Appendix. No thermal rectification for separable conductivity

Premises

Steady heat flow obeys Fourier's law, q = −k∇T, with k = f(r)g(T) and f, g positive. The body is connected, contains no heat sources, touches two isothermal terminals at T_A and T_B, and is insulated elsewhere. Temperature and normal flux are continuous at all interfaces, including the terminal contacts. The current Q counts positive from A to B. The Kirchhoff variable

θ(T) = ∫ g(T′) dT′, integrated from a reference T₀ to T,

increases with T and turns Fourier's law into q = −f∇θ.

Two-layer model

Represent graded porous silicon by two layers in series, with porosities p₁ (next to A) and p₂ and one free junction temperature T_m. Assume

fᵢ = k₀(1 − pᵢ)³, g = T₀/T, so that θ = T₀ ln(T/T₀).

Here k₀ = 130 W/(m K) is the compiled conductivity of bulk silicon (Ioffe Institute), assigned by assumption to T₀ = 300 K. All results below belong to this model.

Each layer has thickness L and area S. Define Rᵢ = L/(fᵢS) and R = R₁ + R₂. Since Q is constant along the stack, integration across each layer gives

QR₁ = θ_A − θ_m, QR₂ = θ_m − θ_B.

Adding these equations gives Q, and eliminating Q gives T_m:

Q = (T₀/R) ln(T_A/T_B), (1)

T_m = T_A^(R₂/R) T_B^(R₁/R). (2)

Exchanging the terminal temperatures changes the sign of (1) and preserves its magnitude.

Assume p₁ = 0.2, p₂ = 0.6, L = 0.05 mm and S = 1 mm². Then R₁ = 0.751 K/W and R₂ = 6.01 K/W. For T_A = 400 K and T_B = 300 K, Q = 12.8 W and T_m = 387.4 K. After the exchange, Q = −12.8 W and T_m = 309.7 K.

Arbitrary shape

Let u solve ∇·(f∇u) = 0, with u = 1 on A, u = 0 on B and no flux through the sides. Then

θ = θ_B + (θ_A − θ_B)u

solves the heat problem. It is unique: the difference w of two solutions vanishes on the terminals and satisfies ∫ f|∇w|² dV = 0, so w = 0. Green's identity converts the flux through A into

Q = G(θ_A − θ_B), G = ∫ f|∇u|² dV. (3)

Because G depends on f and the shape but not on the temperatures, the exchange reverses Q at unchanged magnitude for any positive g.

In the two-layer model u falls linearly by Rᵢ/R across layer i. Hence G = (R₁ + R₂)/R² = 1/R, and (3) reproduces (1). If the porosity instead rises linearly from p₁ to p₂ over the thickness 2L,

1/G = ∫ dx/(Sf) = L[(1 − p₂)⁻² − (1 − p₁)⁻²]/[Sk₀(p₂ − p₁)],

and the same two temperatures drive Q = ±19.1 W.

The contact premise

Insert a temperature-independent resistance R_c between layer 2 and terminal B. The temperature T_s of the adjoining silicon face obeys

Q = (T₀/R) ln(T_A/T_s) = (T_s − T_B)/R_c.

With b = T₀R_c/R and W the principal branch of the Lambert function,

T_s = b W[(T_A/b) exp(T_B/b)].

An assumed R_c = 5 K/W gives Q = 7.52 W before the exchange and −8.06 W after it, a reverse-to-forward magnitude ratio of 1.07. Even a linear contact can therefore produce rectification, because it does not share the body's temperature law g(T).

Ideal contacts are compared with the contact resistance R_c = 5 K/W in the plot of |Q| for the two-layer stack against the temperature of the hot terminal, with the cold terminal held at 300 K. With ideal contacts, both directions fall on the single curve given by (1). The contact lowers the current and splits this curve in two: the reverse current exceeds the forward one, and the gap widens as the temperature difference grows.

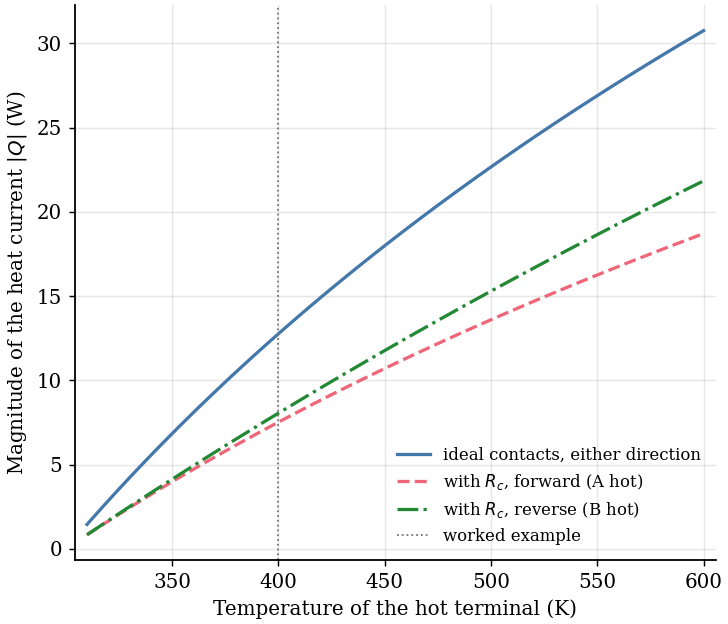

